\section*{Wafer curvature from the spot spacing of a multi-beam laser sensor}

\textbf{Problem.} Two parallel laser beams, a perpendicular distance $d_0$ apart in the plane of incidence, strike a Cu-plated Si wafer at the angle $\alpha$ from its normal. A detector at the distance $L$ records the spot spacing $d=d_0+\delta d$. Show (a) by ray tracing and (b) by wave optics that, to first order in the surface slope and whatever the rigid tilt within that order, the curvature is
\begin{equation}
\kappa=-\frac{\delta d}{d_0}\,\frac{\cos\alpha}{2L}. \label{eq:result}
\end{equation}
(c) State what each route assumes. (d) Evaluate a measurement on a 200 mm wafer.

\subsection*{Conventions}

The plane of incidence is the $(x,z)$ plane, with $z$ pointing from the untilted wafer towards the light. It is a symmetry plane of the surface, and the calculation is confined to it. The origin is the point where the midline of the two beams meets the surface, whose height is
\begin{equation}
h(x)=\tau x+\tfrac12\kappa x^2 . \label{eq:surface}
\end{equation}
The slope $\tau$ describes a rigid tilt about the origin. The curvature $\kappa$ is positive when the illuminated face is concave; counting convex as positive reverses the sign in \eqref{eq:result}.

The incident direction $\mathbf s$, the detector axis $\mathbf r_0$ and the unit vectors perpendicular to them are
\begin{equation}
\begin{aligned}
\mathbf s&=(\sin\alpha,\,-\cos\alpha), & \mathbf e_u&=(\cos\alpha,\,\sin\alpha),\\
\mathbf r_0&=(\sin\alpha,\,\cos\alpha), & \mathbf e_v&=(\cos\alpha,\,-\sin\alpha),
\end{aligned}
\end{equation}
with $0\le\alpha<\pi/2$. A point $\mathbf R$ has the coordinate $u=\mathbf R\cdot\mathbf e_u$ across the incident beams, $v=\mathbf R\cdot\mathbf e_v$ across the detector axis, and $\zeta=\mathbf R\cdot\mathbf r_0$ along it. The beams are centred on $u_\pm=\pm d_0/2$, and the detector is fixed in the plane $\zeta=L$. The surface point $\mathbf P=(x,h)$ has
\begin{equation}
u_P=x\cos\alpha+h\sin\alpha,\quad
v_P=x\cos\alpha-h\sin\alpha,\quad
\zeta_P=x\sin\alpha+h\cos\alpha. \label{eq:point}
\end{equation}

\subsection*{(a) First derivation: ray tracing}

\textbf{Step 1. Reflected direction.} At $\mathbf P$ the surface is inclined by $\theta=\arctan h'(x)$, and its unit normal is $\mathbf n=(-\sin\theta,\cos\theta)$. Since $\mathbf s\cdot\mathbf n=-\cos(\alpha-\theta)$, the law of reflection gives
\begin{equation}
\mathbf r=\mathbf s-2(\mathbf s\cdot\mathbf n)\,\mathbf n
=\bigl(\sin(\alpha-2\theta),\,\cos(\alpha-2\theta)\bigr).
\end{equation}
Its components along and across the detector axis are $\mathbf r\cdot\mathbf r_0=\cos2\theta$ and $\mathbf r\cdot\mathbf e_v=-\sin2\theta$.

\textbf{Step 2. Landing point.} The ray reaches the detector after the path $(L-\zeta_P)/\cos2\theta$. It lands at
\begin{equation}
v=x\cos\alpha-h\sin\alpha-\bigl(L-x\sin\alpha-h\cos\alpha\bigr)\tan2\theta, \label{eq:trace}
\end{equation}
where $x$ is fixed by $u_P=u$ for the incident ray $u$. No expansion has been made so far.

\textbf{Step 3. First order.} Subtract $u=x\cos\alpha+h\sin\alpha$ and keep the terms linear in $\tau$ and $\kappa$, for which $\tan2\theta=2(\tau+\kappa x)$:
\begin{equation}
\begin{aligned}
v-u&=-2\bigl(\tau x+\tfrac12\kappa x^2\bigr)\sin\alpha-2(L-x\sin\alpha)(\tau+\kappa x)\\
&=-2L\tau-2L\kappa x+\kappa x^2\sin\alpha .
\end{aligned}
\end{equation}
The two terms in $\tau x\sin\alpha$ have cancelled. The right side is already of first order, so $x=u/\cos\alpha$ may be inserted:
\begin{equation}
v=u-2L\tau-\frac{2L\kappa}{\cos\alpha}\,u+\frac{\kappa\sin\alpha}{\cos^2\alpha}\,u^2 . \label{eq:ray}
\end{equation}

\textbf{Step 4. Spacing.} The tilt term and the term in $u^2$ are the same at $u_+$ and $u_-$, and drop out of the difference:
\begin{equation}
d=v(u_+)-v(u_-)=d_0\left(1-\frac{2L\kappa}{\cos\alpha}\right). \label{eq:spacing}
\end{equation}
Solving for $\kappa$ gives \eqref{eq:result}. The factor 2 comes from the doubling of the angle on reflection, and the cosine from the separation $d_0/\cos\alpha$ of the two points of impact.

\textbf{Step 5. Order at which tilt enters.} For closely spaced beams $d/d_0$ tends to $dv/du$ at $x=0$. Put $\tau=\tan\theta_0$. At the origin $du/dx=\cos(\alpha-\theta_0)/\cos\theta_0$ and $d\theta/dx=\kappa\cos^2\theta_0$, so differentiating \eqref{eq:trace} gives
\begin{equation}
\frac{dv}{du}=\frac{1}{\cos2\theta_0}
-\frac{2L\kappa\cos^3\theta_0}{\cos^2 2\theta_0\,\cos(\alpha-\theta_0)} . \label{eq:mag}
\end{equation}
To second order in $\tau$ and $\kappa$ together this is $1+2\tau^2-(2L\kappa/\cos\alpha)(1-\tau\tan\alpha)$. Equation \eqref{eq:result} then returns the apparent curvature
\begin{equation}
\kappa_{\mathrm{app}}=\kappa-\kappa\tau\tan\alpha-\frac{\tau^2\cos\alpha}{L}. \label{eq:tilt}
\end{equation}
Both terms containing the tilt are of second order.

\subsection*{(b) Second derivation: wave optics}

This route uses neither rays nor the law of reflection. It follows the intensity centroid of each beam.

\textbf{Step 1. Phase imposed by the surface.} Take a scalar wave of wavenumber $k=2\pi/\lambda$ and time factor $e^{-i\omega t}$. Write one incident beam as $A(u)\,e^{ik\mathbf s\cdot\mathbf R}$, with a real envelope $A$ whose intensity centroid is $u_\pm$. Write the outgoing wave as $B(v,\zeta)\,e^{ik\mathbf r_0\cdot\mathbf R}$. On the surface, let the outgoing field equal the incident field times a constant reflection coefficient $\rho$. Because $(\mathbf s-\mathbf r_0)\cdot\mathbf P=-2h\cos\alpha$,
\begin{equation}
B(v_P,\zeta_P)=\rho\,A(u_P)\,e^{-2ikh\cos\alpha}.
\end{equation}
Treat the surface as a thin phase screen: keep $h$ in the exponent, but evaluate the envelopes at $u_P=v_P=x\cos\alpha$ and $\zeta_P=0$. With \eqref{eq:surface} this gives
\begin{equation}
B(v,0)=\rho\,A(v)\,e^{i\varphi(v)},\qquad
\varphi(v)=-2k\tau v-\frac{k\kappa}{\cos\alpha}\,v^2 . \label{eq:screen}
\end{equation}

\textbf{Step 2. Propagation.} Insert the outgoing wave in the Helmholtz equation and drop $\partial_\zeta^2B$ against $k\,\partial_\zeta B$. The result is the paraxial equation
\begin{equation}
\partial_\zeta B=\frac{i}{2k}\,\partial_v^2B . \label{eq:paraxial}
\end{equation}
Multiplying by $B^*$ and adding the complex conjugate gives a continuity equation,
\begin{equation}
\partial_\zeta|B|^2=-\frac1k\,\partial_v\operatorname{Im}\bigl(B^*\partial_vB\bigr). \label{eq:continuity}
\end{equation}

\textbf{Step 3. Motion of the centroid.} For a beam that decays rapidly at large $|v|$, define
\begin{equation}
W=\int|B|^2dv,\quad
\bar v=\frac1W\int v\,|B|^2dv,\quad
\bar q=\frac1W\int\operatorname{Im}\bigl(B^*\partial_vB\bigr)\,dv .
\end{equation}
Integrating \eqref{eq:continuity} over $v$ shows that $W$ is constant. Multiplying it by $v$ and integrating by parts gives $d\bar v/d\zeta=\bar q/k$.

By Parseval's theorem, $\bar q$ is the mean transverse wavenumber $q$, weighted with the squared modulus of the Fourier transform of $B$. Under \eqref{eq:paraxial} each Fourier component acquires the factor $e^{-iq^2\zeta/2k}$, which leaves its modulus unchanged. Hence $\bar q$ is constant, and
\begin{equation}
\bar v(L)=\bar v(0)+\frac{L\,\bar q}{k}. \label{eq:centroid}
\end{equation}

\textbf{Step 4. Spacing.} Since $A$ is real, \eqref{eq:screen} gives $\operatorname{Im}(B^*\partial_vB)=|B|^2\varphi'(v)$ at $\zeta=0$. The gradient $\varphi'$ is linear in $v$, so its mean is its value at the centroid $\bar v(0)=u_\pm$:
\begin{equation}
\bar q=-2k\tau-\frac{2k\kappa}{\cos\alpha}\,u_\pm .
\end{equation}
Equation \eqref{eq:centroid} now places the two spots at
\begin{equation}
\bar v_\pm(L)=u_\pm-2L\tau-\frac{2L\kappa}{\cos\alpha}\,u_\pm . \label{eq:wave}
\end{equation}
Their difference is $d=d_0(1-2L\kappa/\cos\alpha)$, which again gives \eqref{eq:result}. The tilt, the wavelength and the beam profile have all dropped out.

\subsection*{(c) What each route assumes}

\textbf{Both routes} take parallel incident beams, a specular surface that is parabolic over the illuminated region, and a fixed detector perpendicular to $\mathbf r_0$. The distance $L$ is measured along $\mathbf r_0$ from the origin. The spacing $d$ is signed, and equals the distance between the spots as long as the beams have not crossed, $2L\kappa/\cos\alpha<1$.

\textbf{The ray route} assumes geometrical optics: each beam is a line that obeys the law of reflection at one point. Its expansion requires $|h'|\ll1$ and $|h'|\tan\alpha\ll1$. It does not require $L\kappa$ to be small for closely spaced beams, since \eqref{eq:mag} is linear in $\kappa$ at $\tau=0$. It supplies the tilt correction \eqref{eq:tilt}, but contains no spot width.

\textbf{The wave route} assumes a scalar, monochromatic, paraxial field ($|q|\ll k$), flat incident wavefronts, a uniform reflection coefficient and a thin screen. Each spot must be separate from its neighbour, recorded whole and located by its centroid. Under these premises diffraction leaves the spacing unchanged. The thin screen omits the offsets $u_P-v_P$ and $\zeta_P$ of \eqref{eq:point}. The spot positions \eqref{eq:wave} differ from the landing points \eqref{eq:ray} of the two central rays $u=u_\pm$ by the term in $u^2$, which is the same for both rays.

\textbf{The reference spacing} $d_0$ is in both routes that of a flat, untilted mirror. For two states of a wafer with spacings $d_1$ and $d_2$, subtracting \eqref{eq:spacing} for one from the other gives the curvature change
\begin{equation}
\Delta\kappa=\kappa_2-\kappa_1=-\frac{d_2-d_1}{d_0}\,\frac{\cos\alpha}{2L}. \label{eq:change}
\end{equation}

\subsection*{(d) Cu film on a 200 mm wafer}

\textbf{Data.} A Si(001) wafer of diameter $D=200$ mm and thickness $t_s=0.725$ mm is electroplated on the illuminated face with $t_f=1000$ nm of Cu. The sensor has $\alpha=30^\circ$, $L=1$ m and $d_0=5.000$ mm. The readings of the exercise are $d_1=4.990$ mm before plating and $d_2=4.950$ mm after it.

\textbf{Curvature.} Equations \eqref{eq:result} and \eqref{eq:change} give
\begin{equation}
\kappa_2=0.00433\ \mathrm{m^{-1}},\qquad
\Delta\kappa=0.00346\ \mathrm{m^{-1}} .
\end{equation}
The spots have moved together, so the plated face has become more concave. For uniform curvature the final bow is $\kappa_2D^2/8=0.0217$ mm, or 3.0\,\% of the wafer thickness.

\textbf{Stress.} Assume a thin film under uniform equibiaxial stress on a free, linearly elastic wafer with small deflection, and no other change of stress during plating. Stoney's formula then reads
\begin{equation}
\sigma_f=\frac{M_s t_s^2\,\Delta\kappa}{6t_f},\qquad
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},
\end{equation}
where $M_s$ is the biaxial modulus of a cubic (001) plate and tension is positive. The compiled values for Si, $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018), give $M_s=180$ GPa. The film stress is $\sigma_f=54.7$ MPa, tensile.

\textbf{Tilt.} A tilt $\tau=0.001$ moves both spots by $2L\tau=2.0$ mm, whereas plating changed their spacing by 0.040 mm. By \eqref{eq:tilt} this tilt changes the inferred $\kappa_2$ by $-0.0777$\,\%. Tracing both rays with the unexpanded equation \eqref{eq:trace} gives $-0.0774$\,\%.

The relative error $\kappa_{\mathrm{app}}/\kappa_2-1$ bends downward for both signs of the tilt, because the term in $\tau^2$ of \eqref{eq:tilt} outweighs the linear one beyond $|\tau|=0.0029$. It is plotted against $\tau$ at fixed $\kappa_2=0.00433\ \mathrm{m^{-1}}$, $\alpha=30^\circ$, $L=1$ m and $d_0=5.000$ mm, with the linear term alone for comparison. The second-order formula follows the unexpanded trace closely, and the error stays below 1\,\% over the range shown.

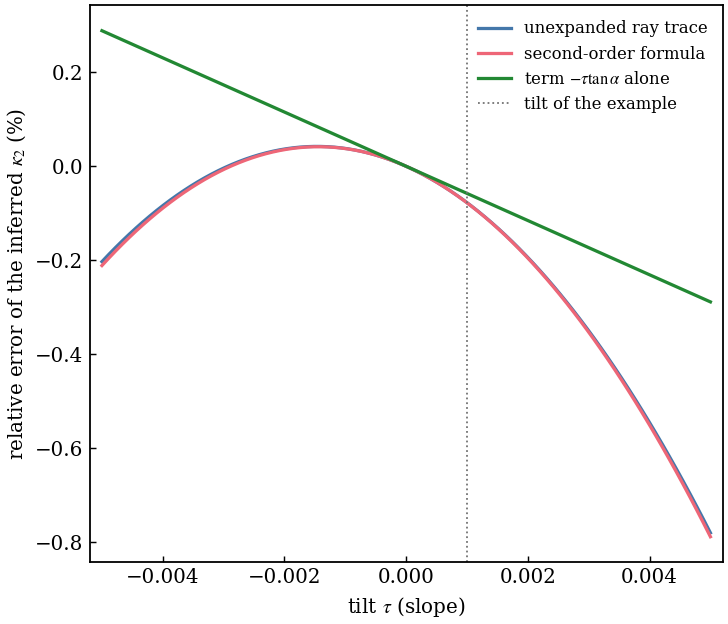

\textbf{Separation of the spots.} Take model Gaussian beams, $A=\exp[-(u-u_\pm)^2/w^2]$, with an assumed radius $w=0.5$ mm and an assumed wavelength $\lambda=633$ nm. The quadratic phase in \eqref{eq:screen} is that of a thin lens of focal length $\cos\alpha/(2\kappa)$. The propagation law for Gaussian beams therefore gives the radius at the detector as
\begin{equation}
w_L=w\sqrt{\left(1-\frac{2L\kappa_2}{\cos\alpha}\right)^2+\left(\frac{2L}{kw^2}\right)^2}=0.638\ \mathrm{mm}.
\end{equation}
The spacing $d_2$ exceeds $7w_L$, so the model beams form the separate spots that the wave route requires.